\section*{The Zhao--Morrison--Parr penalty: its limit and its $1/\lambda$ error}

\paragraph{Which norm measures the density error?}
Hartree atomic units and real orbitals are used. An even number $N$ of electrons moves around a nucleus of charge $Z$ at the origin, so that $v_{\rm ext}=-Z/r$. Electron densities count as positive, and potentials vanish at infinity. For distributions $\sigma$ and $\sigma'$ of either sign define
\begin{equation}
v_H[\sigma](\mathbf r)=\int\frac{\sigma(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',
\qquad
D(\sigma,\sigma')=\int\sigma\,v_H[\sigma']\,d^3r .
\end{equation}
Poisson's equation $\nabla^2v_H[\sigma]=-4\pi\sigma$ and one integration by parts give
\begin{equation}\label{norm}
\|\sigma\|^2\equiv D(\sigma,\sigma)=\frac1{4\pi}\int|\nabla v_H[\sigma]|^2\,d^3r .
\end{equation}
Thus $D$ is a scalar product, and the Cauchy--Schwarz inequality holds for it. A small Coulomb norm $\|\sigma\|$ means that the field of $\sigma$ is small in the mean square.

\paragraph{What is varied, and what is assumed?}
The admissible states are the spin-summed one-particle density matrices
\begin{equation}
\gamma=\sum_k\nu_k|\varphi_k\rangle\langle\varphi_k|,\qquad 0\le\nu_k\le2,\qquad\sum_k\nu_k=N,
\end{equation}
with orthonormal $\varphi_k$ and finite kinetic energy ${\rm Tr}\,\hat T\gamma$, where $\hat T=-\frac12\nabla^2$. The density is $n=\sum_k\nu_k\varphi_k^2$. These states form a convex set, which contains the closed-shell determinants, those with $N/2$ occupations equal to 2. A ground state of a one-particle Hamiltonian $h$ is an admissible $\gamma$ that minimises ${\rm Tr}\,h\gamma$; it fills the levels of $h$ from below.

For a target density $n_0$ and a penalty strength $\lambda>0$, the functional to be minimised is
\begin{equation}\label{W}
W_\lambda[\gamma]={\rm Tr}\,\hat T\gamma+\int v_{\rm ext}\,n\,d^3r+\frac a2\|n\|^2+\frac\lambda2\|n-n_0\|^2,
\qquad a=1-\frac1N .
\end{equation}
The last three terms depend on $\gamma$ through $n$, so minimising at fixed $n$ turns the first term into the non-interacting kinetic energy $T_s[n]$ of this set of states. The second term and the third, the Fermi--Amaldi term, are constants on the set $n=n_0$ and do not shift the minimum under that constraint. There are three premises.
\begin{enumerate}
\item[P1.] The target is the density of a closed-shell determinant $\gamma_0$ that is a ground state of $h_s=\hat T+v_s$. Away from the nucleus, $v_s$ and the occupied orbitals are smooth and $n_0>0$. The exchange-correlation potential is defined by $v_s=v_{\rm ext}+v_H[n_0]+v_{xc}$.
\item[P2.] This potential has a source of finite Coulomb norm: $v_{xc}=v_H[q_{xc}]$ with $q_{xc}=-\nabla^2v_{xc}/4\pi$ and $\|q_{xc}\|<\infty$.
\item[P3.] For each $\lambda>0$, $W_\lambda$ has a minimiser $\gamma_\lambda$. Its density is called $n_\lambda$.
\end{enumerate}

\paragraph{Where does the potential come from?}
Let $\gamma_\lambda$ and $\gamma$ be admissible, and move along the segment between them, $0\le t\le1$. The functional is a quadratic polynomial in $t$:
\begin{equation}\label{segment}
W_\lambda[\gamma_\lambda+t(\gamma-\gamma_\lambda)]-W_\lambda[\gamma_\lambda]
=t\,{\rm Tr}\,h_\lambda(\gamma-\gamma_\lambda)+\frac\mu2\,t^2\|n-n_\lambda\|^2 .
\end{equation}
Here $\mu=\lambda+a$ collects the two quadratic terms. The terms linear in $t$ define $h_\lambda=\hat T+v_\lambda$, with
\begin{equation}\label{vlam}
v_\lambda=v_{\rm ext}+\Bigl(1-\frac1N\Bigr)v_H[n_\lambda]+\lambda\,v_H[n_\lambda-n_0].
\end{equation}
The factor $\frac12$ in the penalty of \eqref{W} is what makes the last coefficient $\lambda$ and not $2\lambda$.

If $\gamma_\lambda$ is a minimiser, the term linear in $t$ cannot be negative for any $\gamma$, since it dominates at small $t$. Hence $\gamma_\lambda$ is a ground state of $h_\lambda$. Conversely, if $\gamma_\lambda$ is a ground state of the $h_\lambda$ built from its own density, both terms in \eqref{segment} are non-negative, and $t=1$ shows that it is a minimiser. A self-consistent solution with levels filled from below is therefore the global minimum. The second term is positive for $n\ne n_\lambda$, so all minimisers have the same density.

\paragraph{What must the penalty supply?}
Write $f_\lambda=n_\lambda-n_0$ for the density error and define
\begin{equation}\label{g}
g=q_{xc}+\frac{n_0}N .
\end{equation}
Since $a+1/N=1$, the two potentials take the forms
\begin{equation}
v_s=v_{\rm ext}+a\,v_H[n_0]+v_H[g],\qquad
v_\lambda=v_{\rm ext}+a\,v_H[n_0]+\mu\,v_H[f_\lambda].
\end{equation}
Their difference is the potential of a single residual charge:
\begin{equation}\label{rho}
v_\lambda-v_s=v_H[\rho_\lambda],\qquad\rho_\lambda=\mu f_\lambda-g .
\end{equation}
The potential $v_\lambda$ thus approaches $v_s$ if the magnified density error $\mu f_\lambda$ approaches $g$. This requires a bound on $\mu f_\lambda$ and an identification of its limit.

\paragraph{Why does the product of $\lambda$ and the density error stay bounded?}
Define the excess energy
\begin{equation}
\Delta[\gamma]={\rm Tr}\,h_s(\gamma-\gamma_0),
\end{equation}
which is non-negative by P1. Insert $h_s=h_\lambda-v_H[\rho_\lambda]$. Because $\gamma_\lambda$ is a ground state of $h_\lambda$,
\begin{equation}
\Delta[\gamma_\lambda]={\rm Tr}\,h_\lambda(\gamma_\lambda-\gamma_0)-D(\rho_\lambda,f_\lambda)\le-D(\rho_\lambda,f_\lambda).
\end{equation}
With \eqref{rho} and the Cauchy--Schwarz inequality this becomes
\begin{equation}
\Delta[\gamma_\lambda]+\mu\|f_\lambda\|^2\le D(g,f_\lambda)\le\|g\|\,\|f_\lambda\| .
\end{equation}
Dropping the non-negative $\Delta$ bounds the density error. Maximising $\|g\|x-\mu x^2$ over $x$, which gives $x=\|g\|/2\mu$, bounds the excess energy:
\begin{equation}\label{bounds}
\|f_\lambda\|\le\frac{\|g\|}{\mu},\qquad0\le\Delta[\gamma_\lambda]\le\frac{\|g\|^2}{4\mu}.
\end{equation}
Both bounds hold at every $\lambda>0$, with no expansion and no assumption of a gap.

\paragraph{Why is the limit $g$?}
For any admissible $\gamma$ put $f=n-n_0$. Expand $\|n_0+f\|^2$ in \eqref{W} and replace $v_{\rm ext}+a\,v_H[n_0]$ by $v_s-v_H[g]$. The result is
\begin{equation}\label{Wdiff}
W_\lambda[\gamma]-W_\lambda[\gamma_0]=\Delta[\gamma]-D(g,f)+\frac\mu2\|f\|^2 .
\end{equation}
Multiplying by $2\mu$ and adding $\|g\|^2$ completes the square:
\begin{equation}\label{square}
2\mu\bigl(W_\lambda[\gamma]-W_\lambda[\gamma_0]\bigr)+\|g\|^2=2\mu\,\Delta[\gamma]+\|\mu f-g\|^2 .
\end{equation}
The left side is smallest at $\gamma_\lambda$, so every trial state gives an upper bound,
\begin{equation}\label{trial}
2\mu\,\Delta[\gamma_\lambda]+\|\rho_\lambda\|^2\le2\mu\,\Delta[\gamma]+\|\mu f-g\|^2 .
\end{equation}
The right side is small for a trial state whose density change is close to $g/\mu$ and whose excess energy is of order $1/\mu^2$.

Such a state is obtained by deforming the target orbitals. Take a smooth vector field $\mathbf j$ that vanishes near the nucleus and outside a bounded region, and set $\boldsymbol\xi=\mathbf j/n_0$, which is smooth by P1. Define
\begin{equation}
\varphi_k^\epsilon(\mathbf r)=\bigl[\det(1-\epsilon\nabla\boldsymbol\xi)\bigr]^{1/2}\,\varphi_k\bigl(\mathbf r-\epsilon\boldsymbol\xi(\mathbf r)\bigr).
\end{equation}
For small $\epsilon$ the map $\mathbf r\mapsto\mathbf r-\epsilon\boldsymbol\xi$ is one-to-one and the determinant is its Jacobian, so a change of variables shows that the new orbitals are orthonormal. The determinant equals $1-\epsilon\nabla\cdot\boldsymbol\xi+O(\epsilon^2)$, and the density changes by
\begin{equation}
f=-\epsilon\,(n_0\nabla\cdot\boldsymbol\xi+\boldsymbol\xi\cdot\nabla n_0)+O(\epsilon^2)=-\epsilon\,\nabla\cdot\mathbf j+O(\epsilon^2).
\end{equation}
The remainder is uniform and confined to a bounded region, so it is $O(\epsilon^2)$ in the Coulomb norm too. The excess energy is a smooth function of $\epsilon$, is non-negative for both signs of $\epsilon$ and vanishes at $\epsilon=0$. It is therefore $O(\epsilon^2)$. Choosing $\epsilon=1/\mu$ in \eqref{trial} gives
\begin{equation}\label{limsup}
\limsup_{\lambda\to\infty}\bigl(2\mu\,\Delta[\gamma_\lambda]+\|\rho_\lambda\|^2\bigr)\le\|\nabla\cdot\mathbf j+g\|^2 .
\end{equation}

It remains to choose $\mathbf j$. Poisson's equation gives $g=-\nabla\cdot\mathbf j_0$ with $\mathbf j_0=\nabla v_H[g]/4\pi$, and $\mathbf j_0$ is square integrable by P2 and \eqref{norm}. Put $\sigma=\nabla\cdot(\mathbf j-\mathbf j_0)=\nabla\cdot\mathbf j+g$. Integration by parts, the Cauchy--Schwarz inequality for vector fields and \eqref{norm} yield
\begin{equation}
\|\sigma\|^2=-\int(\mathbf j-\mathbf j_0)\cdot\nabla v_H[\sigma]\,d^3r
\le\|\sigma\|\Bigl(4\pi\int|\mathbf j-\mathbf j_0|^2\,d^3r\Bigr)^{1/2}.
\end{equation}
The allowed fields $\mathbf j$ are dense among the square-integrable fields, so the right side of \eqref{limsup} can be made as small as desired. The left side does not depend on $\mathbf j$ and must be zero. Hence $\|\rho_\lambda\|\to0$ and $\mu\Delta[\gamma_\lambda]\to0$.

\paragraph{The result, and the sense of the limit.}
Define the estimate of the exchange-correlation potential at finite $\lambda$ by
\begin{equation}\label{estimate}
v_{xc}^\lambda=\lambda\,v_H[n_\lambda-n_0]-\frac1Nv_H[n_0].
\end{equation}
By \eqref{g} its error is
\begin{equation}\label{err}
v_{xc}^\lambda-v_{xc}=v_H[e_\lambda],\qquad e_\lambda=\lambda f_\lambda-g=\rho_\lambda-af_\lambda .
\end{equation}
Both $\rho_\lambda$ and $f_\lambda$ tend to zero in norm. Under P1--P3 it follows that
\begin{equation}\label{result}
v_{xc}=\lim_{\lambda\to\infty}\Bigl(\lambda\,v_H[n_\lambda-n_0]-\frac1Nv_H[n_0]\Bigr),
\qquad
n_\lambda-n_0=\frac{q_{xc}+n_0/N}{\lambda}+o(1/\lambda).
\end{equation}
The first limit is mean-square convergence of the gradient, and the remainder in the second relation is measured in the Coulomb norm. Writing $v_H[n_\lambda]/N$ in place of $v_H[n_0]/N$ changes the estimate by $v_H[f_\lambda]/N$ and leaves the limit unchanged.

Since $\lambda\|f_\lambda\|\to\|g\|$, the density error cannot fall faster than $1/\lambda$ when $g\ne0$: it is the charge that generates the missing part of the potential. The right side of \eqref{square} vanishes in the limit at $\gamma=\gamma_\lambda$, so the minimum value approaches its limit from below:
\begin{equation}\label{energy}
W_\lambda[\gamma_\lambda]=W_\lambda[\gamma_0]-\frac{\|g\|^2}{2\lambda}+o(1/\lambda).
\end{equation}
Here $W_\lambda[\gamma_0]$ is independent of $\lambda$, because the penalty vanishes at the target.

\paragraph{Does the potential converge at each point?}
Let $n_0$ and $q_{xc}$ be spherical. A rotated minimiser is again a minimiser, so the uniqueness of $n_\lambda$ makes it spherical too. For a spherical $\sigma$ with potential $v$, equation \eqref{norm} reads $\|\sigma\|^2=\int_0^\infty v'(s)^2s^2\,ds$. Apply the Cauchy--Schwarz inequality to $v(r)=-\int_r^\infty[s\,v'(s)]\,s^{-1}\,ds$ and use $\int_r^\infty s^{-2}\,ds=1/r$. With $\sigma=e_\lambda$,
\begin{equation}
|v_{xc}^\lambda(r)-v_{xc}(r)|\le\frac{\|e_\lambda\|}{\sqrt r}.
\end{equation}
The potential converges at every $r>0$. The density relation in \eqref{result} is subject to a pointwise restriction, because $n_\lambda\ge0$ implies $\lambda f_\lambda\ge-\lambda n_0$. At a point where $g<0$, the product $\lambda f_\lambda$ cannot reach $g$ until $\lambda\ge|g|/n_0$ there.

\paragraph{Why the factor $1-1/N$?}
The convergence proof holds for any constant $a\ge0$ if $1/N$ is replaced by $1-a$ in \eqref{g} and \eqref{estimate}. The choice of $a$ is decided by the tail of the potential. For an integrable spherical $\sigma$, Newton's shell theorem gives $r\,v_H[\sigma]\to\int\sigma\,d^3r$ as $r\to\infty$. Both $n_\lambda$ and $n_0$ hold $N$ electrons, so $f_\lambda$ is neutral and the penalty contributes no $1/r$ tail. At every finite $\lambda$, therefore,
\begin{equation}
\lim_{r\to\infty}r\,v_{xc}^\lambda(r)=-(1-a)N .
\end{equation}
Add the premise that $q_{xc}$ is integrable with total charge $-1$, so that $r\,v_{xc}\to-1$. Then $\int g\,d^3r=(1-a)N-1$, which vanishes for $a=1-1/N$. With this value the estimate has the tail of $v_{xc}$ at every $\lambda$. With any other value, the limits $r\to\infty$ and $\lambda\to\infty$ of $r\,v_{xc}^\lambda$ do not commute.

\paragraph{Is the error of the potential also of order $1/\lambda$?}
Equation \eqref{result} gives $e_\lambda\to0$ without a rate. A rate follows from further premises. Restrict the orbitals to a finite orthonormal basis, with functions $\psi_i$ occupied in $\gamma_0$ and functions $\psi_k$ unoccupied. The admissible set stays convex, so \eqref{segment}, \eqref{bounds} and \eqref{square} remain valid. The deformed orbitals need not lie in the basis, and the limit has to be derived anew.

Label the occupied--unoccupied pairs by $\alpha=(i,k)$ and define
\begin{equation}
b_\alpha=4\psi_i\psi_k,\qquad G_{\alpha\beta}=D(b_\alpha,b_\beta),\qquad
F_\alpha=\langle\psi_i|\hat T+v_{\rm ext}+a\,v_H[n_0]|\psi_k\rangle .
\end{equation}
Assume that the $b_\alpha$ are linearly independent, so that $G$ is positive definite. For $\gamma_0$ to be a ground state, $h_s$ must not couple $\psi_i$ to $\psi_k$, which means $F_\alpha+D(b_\alpha,g)/4=0$. This fixes the projection of $g$ on the span of the $b_\alpha$. Take $g$ to lie in that span:
\begin{equation}\label{direct}
g=\sum_\alpha c_\alpha b_\alpha,\qquad F+Gc/4=0 .
\end{equation}
Each $b_\alpha$ is neutral by orthogonality, so $q_{xc}=g-n_0/N$ has total charge $-1$. Assume finally that the occupied levels of the resulting $h_s$ lie below the unoccupied ones, with a gap.

The determinants near $\gamma_0$ are spanned by the functions $\psi_i+\sum_kz_{ik}\psi_k$. Orthonormalising them and expanding in $z$ gives
\begin{equation}
f=\sum_\alpha z_\alpha b_\alpha+Q(z)+O(z^3),\qquad\Delta=2z^{\mathsf T}Az+O(z^3),
\end{equation}
where $Q(z)$ is the quadratic part of the density change and
\begin{equation}
A_{ik,i'k'}=\delta_{ii'}\langle\psi_k|h_s|\psi_{k'}\rangle-\delta_{kk'}\langle\psi_i|h_s|\psi_{i'}\rangle .
\end{equation}
The eigenvalues of $A$ are the differences between unoccupied and occupied levels, and they are positive. By \eqref{Wdiff}, a stationary point obeys
\begin{equation}\label{stat}
\frac{\partial\Delta}{\partial z_\alpha}+D\Bigl(\frac{\partial f}{\partial z_\alpha},\,\mu f-g\Bigr)=0 .
\end{equation}
Put $\epsilon=1/\mu$ and $z=\epsilon y$. Then \eqref{stat} is smooth in $(\epsilon,y)$ and reduces to $G(y-c)=0$ at $\epsilon=0$. Since $G$ is invertible, the implicit function theorem gives a smooth solution $y=c+\epsilon d+O(\epsilon^2)$. Its residual charge is
\begin{equation}
\rho_\lambda=\epsilon\Bigl(\sum_\alpha d_\alpha b_\alpha+Q(c)\Bigr)+O(\epsilon^2),
\end{equation}
and the terms of first order in \eqref{stat} determine $d$:
\begin{equation}\label{dcoef}
(Gd)_\alpha=-4(Ac)_\alpha-D\bigl(b_\alpha,Q(c)\bigr).
\end{equation}
As $\rho_\lambda\to0$, the matrix of $h_\lambda$ tends to that of $h_s$ and the gap persists. For large $\lambda$ this stationary determinant is thus a ground state of its own $h_\lambda$, and by \eqref{segment} it is the minimiser. Inserting $f_\lambda=\epsilon g+O(\epsilon^2)$ and $\epsilon=1/\lambda+O(\lambda^{-2})$ into \eqref{err} gives
\begin{equation}\label{rate}
e_\lambda=\frac{e^{(1)}}\lambda+O(\lambda^{-2}),\qquad e^{(1)}=\sum_\alpha d_\alpha b_\alpha+Q(c)-ag .
\end{equation}
Under these premises the potential has a $1/\lambda$ error as well. That term cancels in the combination of two estimates
\begin{equation}\label{extrap}
\bar v_{xc}=\frac{\lambda_2v_{xc}^{\lambda_2}-\lambda_1v_{xc}^{\lambda_1}}{\lambda_2-\lambda_1}.
\end{equation}

\paragraph{Large compared with what?}
In \eqref{stat}, keep the linear part of $f$ and the quadratic part of $\Delta$. This linearised problem is
\begin{equation}\label{linear}
(A+\mu G/4)\,z=Gc/4 .
\end{equation}
Expand $z$ and $c$ in the solutions of $Gu_m=4\kappa_mAu_m$, whose eigenvalues $\kappa_m$ are positive because $G$ and $A$ are positive definite. The components satisfy $(1+\mu\kappa_m)z_m=\kappa_mc_m$, so that
\begin{equation}
\mu z_m-c_m=-\frac{c_m}{1+\mu\kappa_m}.
\end{equation}
In the linearised problem, half of a component of $g$ is recovered at $\mu=1/\kappa_m$, and its error falls as $1/\mu$ for $\mu\gg1/\kappa_m$.

\paragraph{Illustration: a three-function model of the beryllium atom.}
Take $Z=4$, $N=4$ and the spherical functions $e^{-\zeta_1r}$, $re^{-\zeta_2r}$ and $e^{-\zeta_3r}$, with assumed exponents $\zeta_1=3.7$, $\zeta_2=1.0$ and $\zeta_3=2.0$ in inverse bohr. Gram--Schmidt orthonormalisation in this order gives $\psi_1,\psi_2,\psi_3$. The assumed target is the $1s^22s^2$ density $n_0=2(\psi_1^2+\psi_2^2)$, and all the following numbers belong to this model.

Each radial density $4\pi r^2\psi\psi'$ is a sum of terms $r^me^{-pr}$. The one-electron integrals follow from $\int_0^\infty r^me^{-pr}\,dr=m!/p^{m+1}$. The angular average of $1/|\mathbf r-\mathbf r'|$ is $1/\max(r,r')$, so the Coulomb integral of two such terms is $K(m,p;m',p')+K(m',p';m,p)$, where the region $r>r'$ contributes
\begin{equation}
K(m,p;m',p')=\sum_{t=0}^{m-1}\frac{(m-1)!}{(m-1-t)!}\,\frac{(m+m'-1-t)!}{p^{t+1}(p+p')^{m+m'-t}} .
\end{equation}

There are two pairs, $b_1=4\psi_1\psi_3$ and $b_2=4\psi_2\psi_3$. The direct inversion \eqref{direct} gives $c_1=0.363$, $c_2=0.168$ and $\|g\|^2=0.504$ hartree. The occupied levels of $h_s$ are $-4.32$ and $-0.327$ hartree, and the unoccupied level is $1.79$ hartree, so the gap premise holds. The two scales of the linearised problem are $1/\kappa=4.48$ and $12.5$.

The equations of the penalty problem do not contain $g$. With $\eta=z_1\psi_1+z_2\psi_2$, the function orthogonal to both occupied orbitals is $\psi_3-\eta$, of squared norm $1+|z|^2$. The sum of the squares of three orthonormal functions spanning the basis does not depend on their choice, and hence
\begin{equation}
f=2\psi_3^2-\frac{2(\psi_3-\eta)^2}{1+|z|^2},\qquad Q(z)=2|z|^2\psi_3^2-2\eta^2 .
\end{equation}
Self-consistency requires $R_i=\langle\psi_i+z_i\psi_3|h_\lambda|\psi_3-\eta\rangle=0$ for $i=1,2$, with the potential \eqref{vlam}. These two equations are solved by repeating the step $z\to z-(A+\mu G/4)^{-1}R$ from the solution of \eqref{linear}; the starting point and the matrix in the step do not enter the equations $R_i=0$. For each $\lambda$ below, the final $|R|$ is less than $1 \times 10^{-6}$ hartree and the unoccupied function belongs to the highest level of $h_\lambda$, which identifies the solution as the minimiser.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda$ & $\lambda\|f_\lambda\|/\|g\|$ & $\|e_\lambda\|/\|g\|$ & $\lambda\|e_\lambda\|/\|g\|$ & $v_{xc}^\lambda(0)$ (hartree)\\
\hline
$10$ & $0.6026$ & $0.42105$ & $4.21$ & $-3.387$\\
$100$ & $0.9306$ & $0.07653$ & $7.65$ & $-3.967$\\
$1000$ & $0.9924$ & $0.00841$ & $8.41$ & $-4.061$\\
$10000$ & $0.9992$ & $0.00085$ & $8.49$ & $-4.071$\\
$\infty$ & $1$ & $0$ & $8.50$ & $-4.072$\\
\hline
\end{tabular}
\end{center}

The last row comes from \eqref{direct}, \eqref{dcoef} and \eqref{rate}. The second column stays below 1, as \eqref{bounds} requires, and rises towards 1, as \eqref{result} requires. The third column is the relative Coulomb-norm distance between $\lambda(n_\lambda-n_0)$ and $q_{xc}+n_0/N$; by \eqref{err} it also measures the error of the potential. The fourth column shows its $1/\lambda$ law, and at $\lambda=10000$ it agrees with $\|e^{(1)}\|/\|g\|$ to within one per cent. At the same $\lambda$, the lowering $W_\lambda[\gamma_0]-W_\lambda[\gamma_\lambda]$ is $0.9992$ times the leading term $\|g\|^2/2\lambda$ of \eqref{energy}. The combination \eqref{extrap} of $\lambda_1=100$ and $\lambda_2=1000$ has a relative error of $0.00087$ in the same norm, smaller than the $0.00841$ obtained from $\lambda_2$ alone.

How large must $\lambda$ be before the two errors follow their $1/\lambda$ laws? The figure shows the potential and density errors of the four tabulated minimisers, all at $a=0.75$, as points that approach from below the leading term of \eqref{rate} and the bound $1/\mu$ of \eqref{bounds}, respectively. At $\lambda=10$, between the two marked scales $\mu=1/\kappa$ of the linearised problem, the potential error is only 0.50 times its leading term, while at $\lambda=1000$, far above both scales, the ratio is 0.99.

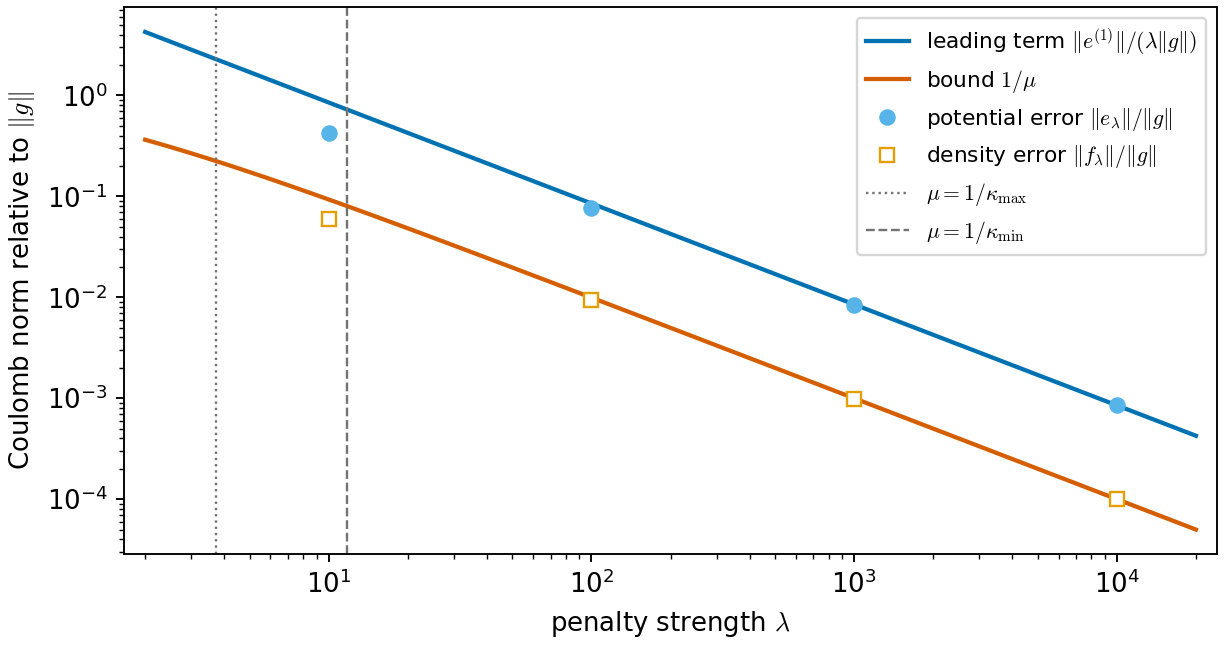

